# Finding the Operator from the Wave Function

An electron sits in a stepped semiconductor quantum well, in a field of 13 kV/cm. Its ground-state envelope $\psi$ was calculated three times with the kinetic operator $\tfrac12 m^a p\,m^b p\,m^a$, where $p$ is the momentum, $m$ the layer's effective mass and $2a+b=-1$. Only the exponents changed. At an abrupt edge, $m^a\psi$ and $m^b\,(m^a\psi)'$ are continuous. The candidate must recover $a$.

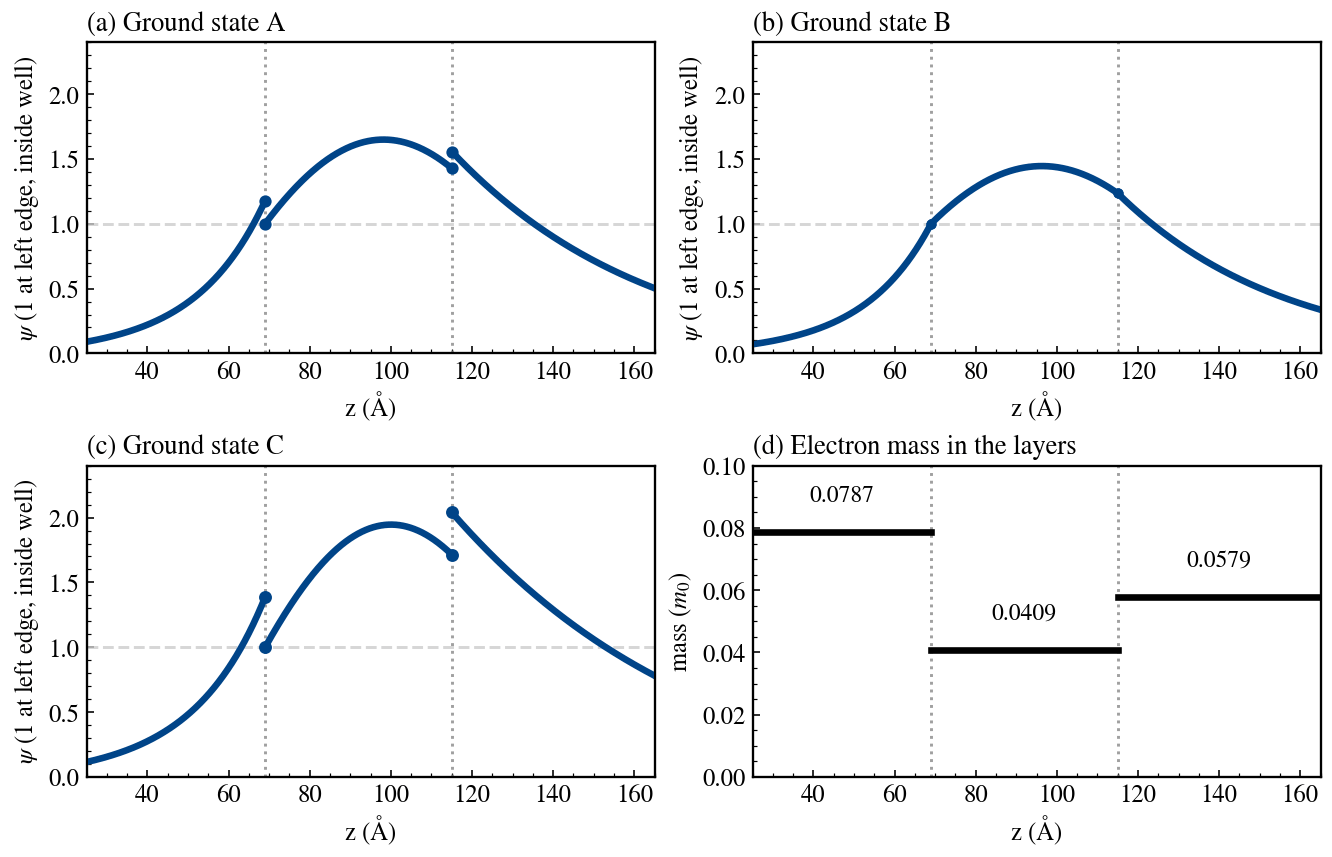

**Examiner:** Start with state A. What is $a$?

**Student:** At the left edge the dots stand at about 1.18 and 1.00. The masses there have the ratio $0.0787/0.0409=1.92$. Since $\ln 1.18/\ln 1.92\approx0.25$, $a=+\tfrac14$.

**Examiner:** Which side of that edge has the upper dot, and which has the heavier mass?

**Student:** The barrier, both times. A positive power would push the two products further apart. So $a=-\tfrac14$, and $b=-\tfrac12$.

**Examiner:** Test that at the other edge.

**Student:** The mass ratio is $0.0579/0.0409=1.42$, and its fourth root is 1.09. The dots give $1.56/1.43=1.09$. One exponent fits both jumps.

**Examiner:** Now C, without logarithms.

**Student:** I divide the two dot heights at the left edge and square the result. That returns the mass ratio, so $a=-\tfrac12$ and $b=0$.

**Examiner:** What does $b=0$ imply?

**Student:** $m^{-1/2}\psi$ crosses both edges with neither a jump nor a kink, although $\psi$ itself breaks there.

**Examiner:** State B has no jumps. Could its mass be uniform?

**Student:** No. The curve bends sharply at the left edge, and a finite potential step alone would leave the slope continuous. With $a=0$ and $b=-1$, $\psi'/m$ is continuous, so the slope is 1.92 times steeper on the barrier side.

**Examiner:** Does the choice matter for the energy?

**Student:** Yes. Between B and C the ground level moves by about 22 meV, with the same layers and the same masses.

Timing: a run of the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
